Pixel limit for off-axis digital holography

1. Premises and result

An off-axis hologram is the intensity pattern formed on a sensor by the image of an object together with a tilted reference wave. The tilt produces fringes, and the amplitude and phase of the image appear as a modulation of them. We require the fringes to be fine enough to be told apart from the intensity variations of the image itself, yet coarse enough for the pixels to follow. Together these demands set a largest pixel pitch.

Four premises describe the instrument.

P1. The light is a monochromatic scalar field of wavelength λ, and the object and reference waves are mutually coherent. Object and sensor lie in a medium of refractive index 1. Intensity is the squared modulus of the field.

P2. The imaging system has a circular aperture of numerical aperture NA and a lateral magnification M. It is telecentric and obeys the sine condition, so that each plane wave accepted from the object becomes a plane wave at the sensor. Image inversion is absorbed into the choice of axes, so M is positive. The image field at the sensor position r = (x, y) is O(r).

P3. The reference is a plane wave, R exp(−2πi q·r), with R real and positive. The vector q = (qx, qy) is called the carrier. If the reference makes an angle θ with the sensor normal, then |q| = (sin θ)/λ. Spatial frequencies are in cycles per unit length.

P4. The pixels form a square grid of pitch p along x and y. Each reports, linearly and without noise, the mean intensity over a square of side w ≤ p.

With an asterisk for the complex conjugate, the intensity on the sensor is

I(r) = R² + |O|² + R O exp(2πi q·r) + R O* exp(−2πi q·r).   (1)

The first term is a constant. The second is the autocorrelation term, so called because its spectrum is the autocorrelation of the spectrum of O. The third is the wanted term, which is linear in O and so carries its phase. The fourth is the conjugate of the third.

The field O is to be recovered from one exposure by selecting spatial frequencies. We impose two requirements, each for every field that the aperture can pass.

Separation: the wanted term shares no range of spatial frequencies with the other three terms.

Containment: the frequencies (fx, fy) of the wanted term lie within the Nyquist square, |fx| ≤ 1/(2p) and |fy| ≤ 1/(2p). Equivalently, each of its fringes spans at least two pixels per period along the rows and along the columns.

The result is as follows. The image field occupies a band of radius B = NA/(λM), and separation requires

|q| ≥ 3B.   (2)

Both requirements can be met together if and only if

p ≤ 1/[B(2 + 3√2)] = λM/[NA(2 + 3√2)].   (3)

At the largest pitch the carrier has magnitude 3B and points along a diagonal of the pixel grid. We take 3NA/M < 1, so that a real angle θ gives this carrier.

2. First derivation: geometry in the Fourier plane

This route finds the region of the frequency plane that each term of (1) occupies, and then fits the regions into the Nyquist square. The sensor is taken as unbounded and O as square-integrable. A tilde marks the Fourier transform, with the convention

Õ(f) = ∫ O(r) exp(−2πi f·r) d²r.

Step 1. The object band.

Let U(r) be the part of the field in the object plane that the aperture accepts. A component of frequency f travels at an angle to the axis whose sine is λ|f|, so Ũ vanishes for |f| > NA/λ. The image is the magnified copy O(r) = U(r/M)/M, in which the factor 1/M conserves power. Changing the integration variable to r/M gives

Õ(f) = M Ũ(Mf).

Hence Õ vanishes outside a disc about the origin of radius

B = NA/(λM).   (4)

Step 2. The spectrum of the hologram.

Multiplying a function by exp(2πi q·r) shifts its transform by q, and the transform of O* is Õ*(−f). Equation (1) therefore becomes

Ĩ(f) = R² δ(f) + A(f) + R Õ(f − q) + R Õ*(−f − q),   (5)

where δ is the Dirac delta and, by the convolution theorem,

A(f) = ∫ Õ(g + f) Õ*(g) d²g.

The wanted term occupies a disc of radius B centred on q, which we call the wanted sideband. The conjugate sideband is a disc of the same radius centred on −q.

Step 3. The size of the autocorrelation term.

The integrand of A vanishes unless g lies in two discs of radius B whose centres are |f| apart. Such discs have no area in common when |f| ≥ 2B. Thus A is confined to a central disc of radius 2B.

No smaller disc serves for all objects. Take Õ = 1 throughout the object band, which is the image of a point. Then A is the area common to the two discs. That area consists of two equal circular segments, each cut off at a distance |f|/2 from the centre of its disc. With ξ = |f|/(2B),

A = 4 ∫ √(B² − z²) dz, taken from z = |f|/2 to z = B,

A = 2B² [arccos ξ − ξ √(1 − ξ²)].   (6)

The integrand is positive inside the interval, so A is positive for every |f| < 2B. For this object the autocorrelation term fills the whole central disc, and the wanted term fills the whole sideband.

Step 4. The smallest carrier.

Two discs have no area in common when the distance between their centres is at least the sum of their radii, and they overlap otherwise. For the central disc and the wanted sideband this condition reads

|q| ≥ 2B + B = 3B,

which is (2). The two sidebands are then at least 6B apart, centre to centre, while 2B would suffice to keep them clear of each other. The delta at the origin lies inside the central disc. Condition (2) is therefore necessary and sufficient for separation in the continuous spectrum.

Step 5. What the pixels do.

Averaging over a pixel is a convolution with a square of side w and unit integral. It multiplies the spectrum by

H(f) = S(πw fx) S(πw fy), where S(z) = (sin z)/z.   (7)

The zeros of H nearest the origin lie on the lines |fx| = 1/w and |fy| = 1/w. Since w ≤ p, they are outside the Nyquist square, and H is positive throughout that square.

Let I(m, n) be the value reported by the pixel at (mp, np), and define the spectrum of the recorded data as

J(f) = p² Σ I(m, n) exp[−2πi p(m fx + n fy)],

with the sum over all integers m and n. The Poisson summation formula turns this into a sum of shifted copies,

J(f) = Σ H(f − G) Ĩ(f − G),   (8)

where G runs over the grid of points (m/p, n/p). Sampling thus repeats the whole pattern of three discs with period 1/p in both directions. The Nyquist square is the cell of this repetition that is centred on the origin.

Step 6. Fitting the sideband into the square.

Write q = |q|(cos ψ, sin ψ), with ψ measured from the pixel rows. The wanted sideband extends to |qx| + B along the first frequency axis and to |qy| + B along the second. Containment is therefore the condition

|q| max(|cos ψ|, |sin ψ|) + B ≤ 1/(2p).   (9)

The left side grows with |q|, so the smallest carrier allowed by (2) permits the largest pitch. Setting |q| = 3B gives the limit for a given direction:

p ≤ 1/(2B[1 + 3 max(|cos ψ|, |sin ψ|)]).   (10)

Because cos²ψ + sin²ψ = 1, the larger of |cos ψ| and |sin ψ| is at least 1/√2, and it takes that value on the diagonals. There the denominator of (10) is

2B(1 + 3/√2) = B(2 + 3√2),

and (10) becomes (3). For a carrier along a row or a column the maximum equals 1, and the limit is p ≤ 1/(8B).

Step 7. The conditions suffice.

When (2) and (9) hold, the half-width of the Nyquist square is at least (1 + 3/√2)B, which exceeds 2B. The central disc is thus inside the square. So is the conjugate sideband, since the square is symmetric about the origin. Each copy in (8) then stays in its own cell, and within the Nyquist square J = HĨ. Inside the wanted sideband the third term of (5) is the sole contribution, so

Õ(f) = J(f + q)/[R H(f + q)] for |f| < B.   (11)

The inverse transform of (11) is the image field, in amplitude and phase. This completes the first derivation.

3. Second derivation: phase steps from pixel to pixel

This route uses no Fourier integral, convolution theorem or repeated spectrum. It writes the image as a finite set of plane waves and follows the phase of each interference fringe from one pixel to the next. It also reverses the order of the question: the pitch is fixed first, and we ask whether any reference tilt works with it.

Step 1. The phase step of a plane wave.

A plane wave with direction cosines (σx, σy) along the sensor axes advances in phase by 2πpσx/λ from one pixel to the next in a row, and by 2πpσy/λ in a column. Call this pair of numbers its step,

u = (2πp/λ)(σx, σy),

measured in radians per pixel. Label the pixels by k = (m, n). The wave then has the value a exp(i u·k) at pixel k, where a is its complex amplitude.

A ray accepted by the objective leaves the object at an angle whose sine is less than NA. By the sine condition, it reaches the sensor at an angle whose sine is less than NA/M. The step of every object wave therefore obeys

|u| < b, where b = 2πp NA/(λM).   (12)

The image is a sum of waves with amplitudes aⱼ and distinct steps uⱼ, each of which may lie anywhere in the range (12). By P3 the reference has the step −v, where v = 2πp q.

Step 2. The fringes.

The intensity at the centre of pixel k is

I(k) = |R exp(−i v·k) + Σ aⱼ exp(i uⱼ·k)|².

Multiplying out gives one term of the form Z exp(i s·k) for each ordered pair of waves. We call such a term a fringe of coefficient Z and step s. There are four kinds:

• the reference with itself: coefficient R², step zero;
• object wave j with object wave l: coefficient aⱼaₗ*, step uⱼ − uₗ;
• object wave j with the reference: coefficient R aⱼ, step v + uⱼ;
• the conjugate of the last: coefficient R aⱼ*, step −(v + uⱼ).

The second kind, the self-fringes, make up the autocorrelation term. The third kind are the wanted fringes.

Averaging a fringe over the pixel area leaves its step unchanged. It multiplies the coefficient by a factor (sin z)/z for each axis, with z = w sx/(2p) or z = w sy/(2p). For step components between −π and π this factor lies between 2/π and 1 and can be divided out. We may therefore work with the values at the pixel centres.

Step 3. Reading one fringe.

To measure the fringe with step t, multiply the pixel values by exp(−i t·k) and average over a block of N × N pixels:

L(t) = (1/N²) Σ I(k) exp(−i t·k),   (13)

with m and n each running from 0 to N − 1. A fringe of step s contributes Z D(sx − tx) D(sy − ty) to this reading, where D is a geometric series:

D(Δ) = (1/N) Σ exp(imΔ) = exp[i(N − 1)Δ/2] sin(NΔ/2)/[N sin(Δ/2)].   (14)

If Δ is a multiple of 2π, every term of the series is 1 and D = 1. For any other Δ,

|D(Δ)| ≤ 1/[N |sin(Δ/2)|],   (15)

which tends to zero as N grows. For a large block, L(t) thus tends to the sum of the coefficients of all fringes whose steps equal t, modulo 2π in each component. The reading at t = v + uⱼ gives R aⱼ if no other fringe has that step.

Step 4. Containment as a bound on the steps.

Two pixels per period correspond to a phase step of π. Containment therefore says that both components of v + u lie between −π and π for every u allowed by (12). Either component of u can come arbitrarily close to b or to −b, so this is equivalent to

|vx| ≤ π − b and |vy| ≤ π − b.   (16)

Since the inequality in (12) is strict, the step components of the wanted and conjugate fringes then lie strictly between −π and π. We assume (16) in the next two steps.

Step 5. A carrier step below 3b fails.

Suppose that 0 < |v| < 3b. Choose an object made of two waves, with

u₁ = −v/3 and u₂ = v/3.

Both satisfy (12). The wanted fringe of the first wave has the step v + u₁ = 2v/3. The self-fringe of the two waves has the step u₂ − u₁ = 2v/3 as well. The remaining fringes have the steps 0, −2v/3 and ±4v/3, and by (16) none of them equals 2v/3 modulo 2π. For a large block the reading is therefore

L(2v/3) = R a₁ + a₂a₁*.   (17)

The wanted fringe and the self-fringe vary in the same way from pixel to pixel, so no selection by frequency can keep one and reject the other. If v = 0, the wanted fringe of an axial object wave coincides with the constant term, and separation fails again. Separation therefore requires

|v| ≥ 3b.   (18)

With v = 2πp q and b from (12), this is |q| ≥ 3NA/(λM), which is (2).

Step 6. A carrier step of 3b or more succeeds.

Assume (16) and (18). They force b < π/2, because b ≥ π/2 would give |v| ≤ √2(π − b) ≤ √2 b, contrary to (18). The step of a self-fringe has a magnitude below 2b, so its components also lie strictly between −π and π. Within this range, steps that agree modulo 2π are equal, and it remains to exclude equality.

By the triangle inequality, a wanted fringe has

|v + uⱼ| ≥ |v| − |uⱼ| > 2b.

Its step thus differs from that of every self-fringe and from zero. It differs from the step of every conjugate fringe because

|(v + uⱼ) + (v + uₗ)| ≥ 2|v| − |uⱼ| − |uₗ| > 4b.

Different wanted fringes have different steps, since the uⱼ are distinct. Each reading L(v + uⱼ) therefore tends to R aⱼ, and every wave of the image is recovered in amplitude and phase.

Step 7. When does a suitable reference exist?

Conditions (16) and (18) bound the squared magnitude of v from both sides:

9b² ≤ vx² + vy² ≤ 2(π − b)².   (19)

A suitable v cannot exist unless the lower bound is at most the upper one. Expanding 9b² ≤ 2(π − b)² gives

7b² + 4πb − 2π² ≤ 0.

The roots of this quadratic are (−4π ± 6√2 π)/14. One is negative, and b is positive, so the condition is

b ≤ π(3√2 − 2)/7 = 2π/(2 + 3√2),   (20)

where the last form uses (3√2 − 2)(3√2 + 2) = 14. Conversely, if (20) holds, the choice vx = vy = π − b satisfies both (16) and (18). Inserting b = 2πp NA/(λM) into (20) gives

p ≤ λM/[NA(2 + 3√2)],

which is (3).

At the limit the two bounds in (19) coincide, and this forces |vx| = |vy| = π − b. The diagonal carrier thus follows from the inequalities without having been assumed. Its period along a row is 2π/(π − b) = 2 + 2√2/3 pixels, or 2.94 pixels. This completes the second derivation.

4. Application: an aluminium micromirror

Consider an aluminium micromirror imaged in reflection at λ = 780 nm, with NA = 0.1 and M = 5. The derivations cover every field that the aperture passes, so no property of aluminium enters the limit.

Equation (4) gives B = 25.6 cycles/mm. The smallest carrier is 3B = 76.9 cycles/mm, which corresponds to a fringe period of 13 µm. The reference tilt follows from sin θ = 3NA/M and is 3.44°. From (10), the largest pitch depends on the carrier direction as follows:

• ψ = 0°, along the rows: 4.88 µm
• ψ = 15°: 5.00 µm
• ψ = 30°: 5.42 µm
• ψ = 45°, along the diagonal: 6.25 µm

The diagonal carrier allows a pitch 1.28 times that of a carrier along the rows. The same image area is then covered with fewer pixels, by a factor of 1.64. Referred to the mirror, the limiting pitch is p/M = 1.25 µm. At this pitch and with w = p, equation (7) gives H = 0.673 at the carrier, and (11) removes this loss of fringe contrast.

Let the mirror be flat and lit along the optical axis. When it is tilted by an angle γ, it deflects the light by 2γ, and its wanted fringe moves away from the carrier by (sin 2γ)/(λM). The aperture accepts the reflected wave for sin 2γ < NA, that is, for tilts below 2.87°. As the tilt takes all directions and all sizes up to this value, the wanted fringe sweeps the whole sideband.

Now take a model sensor with an assumed pitch of 5.5 µm. Its Nyquist frequency 1/(2p) is 90.9 cycles/mm. For a carrier along the rows, (9) allows at most 65.3 cycles/mm, which is less than 3B, so the two requirements conflict. For a diagonal carrier, (2) and (9) leave the window

3B ≤ |q| ≤ √2 [1/(2p) − B].

This runs from 76.9 to 92.3 cycles/mm, or from 3.44° to 4.13° in reference tilt. By (3), the window closes if the magnification is lowered to 4.40 at the same aperture, or if the numerical aperture is raised to 0.114 at the same magnification.

The carrier magnitude |q| allowed by each requirement is plotted against the pixel pitch, for λ = 780 nm, NA = 0.1 and M = 5. Separation needs a carrier on or above the horizontal line 3B, while containment (9) needs one on or below the falling curve for its direction. The window between them closes at p = 4.88 µm for a carrier along the rows and at p = 6.25 µm for a diagonal one, and the model sensor's pitch of 5.5 µm lies between these two limits.

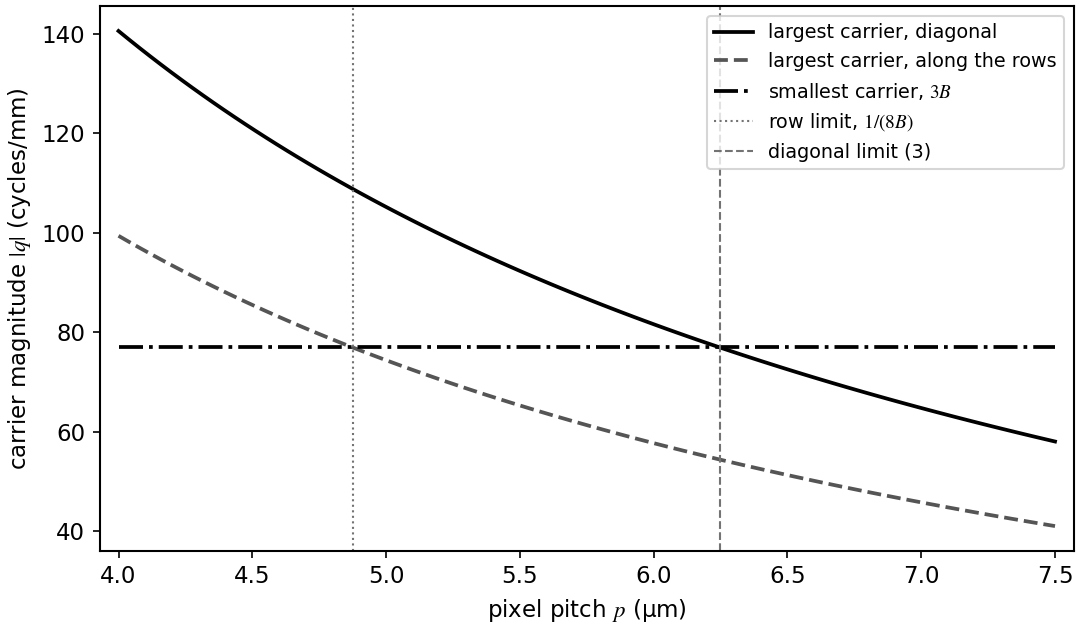

The reading (13) shows the effect of too small a carrier on this sensor. Assume a block with N = 20, values taken at the pixel centres, and R = 1. Assume also a model image of two waves, with amplitudes a₁ = 0.3 and a₂ = 0.4i and with steps u₁ = −(π/10)(1, 1) and u₂ = (π/10)(1, 1). Both steps satisfy (12).

With v = (3π/5)(1, 1), the carrier is 77.1 cycles/mm and lies inside the window. Summing (13) at t = v + u₁ returns 0.300, which is R a₁. With the carrier halved, v = (3π/10)(1, 1), the two waves are those of Step 5 in Section 3. The sum at t = v + u₁ now returns 0.300 + 0.120i, in agreement with (17). The phase of the first wave is then misread by 21.8°. In both cases all differences between steps are multiples of 2π/N, so by (14) the fringes with other steps contribute nothing.

5. What each route assumes

Premises common to both routes

Both routes use P1 to P4, one exposure, and the requirements of separation and containment. Neither uses a result of the other. The optics enters the first as a pupil cutoff followed by a change of scale, and the second as the sine condition for individual rays. The two descriptions are linked by b = 2πpB.

Both routes demand separation for every field that the aperture passes. The bound |q| ≥ 3B is accordingly a worst case, and each route supplies an object that reaches it: the point image in the first, the pair of waves in the second. The reference amplitude does not appear in (2) or (3). In (17) the unwanted part has the magnitude |a₂|/R relative to the wanted part, so a stronger reference reduces it but leaves it nonzero.

Assumptions of the Fourier route

The first route takes the sensor as unbounded and the image field as square-integrable. This gives each term of (1) a sharply bounded region in the frequency plane and allows the sum (8) to run over all pixels. The spectrum of the image may be continuous, with any amplitude and phase inside the object band. An aberration that multiplies Õ by a function of frequency cannot enlarge that band, so it leaves the limit in force.

At equality in (3), the sideband touches the central disc at one point and the edge of the Nyquist square at two. Isolated points carry no energy in a square-integrable spectrum, so equality is allowed. The route also yields the limit (10) for any carrier direction and the reconstruction formula (11).

Assumptions of the phase-step route

The second route takes the image as a finite sum of plane waves, which need not have finite total energy. A single wave has a finite amplitude at a single frequency, so touching would matter here. The route therefore places the waves strictly inside the aperture, as in (12), and this is what allows equality in (3).

It works with a finite block of pixels. When (16) and (18) hold, the reading of a wanted fringe is free of the other fringes in the limit of large N, or at finite N if the differences between steps are multiples of 2π/N in each component. For other finite blocks, (14) gives the contribution of each remaining fringe and (15) bounds it. The route needs no assumption about the carrier direction, because (19) selects the diagonal.

The role of containment

Both routes need containment to reach the factor 2 + 3√2, and it does not follow from separation. To see this, take a pitch p = 1/(4√2 B) and a diagonal carrier of magnitude 3B, so that qx = qy = 3/(8p).

In (8), the copies of the central disc are centred on the grid points G. The one nearest to q is at the origin, a distance 3B away. The copies of the conjugate sideband are centred on G − q. The one nearest to q has G = (1/p, 1/p), and its distance is

√2 [1/p − 3/(4p)] = 2B.

The other copies of the wanted sideband are at least 1/p = 4√2 B away. No disc overlaps the wanted sideband, so separation survives the sampling.

This sideband extends along each axis to 3/(8p) + B = 0.552/p. It crosses the edge of the Nyquist square but stays short of the first zero of H, so (11) still recovers the field from the periodic spectrum J. For the micromirror this pitch is 6.89 µm, which exceeds the limit (3) by 10.4 percent. Equation (3) is therefore the largest pitch at which the wanted sideband is both clear of the other terms and held in one piece within the Nyquist square.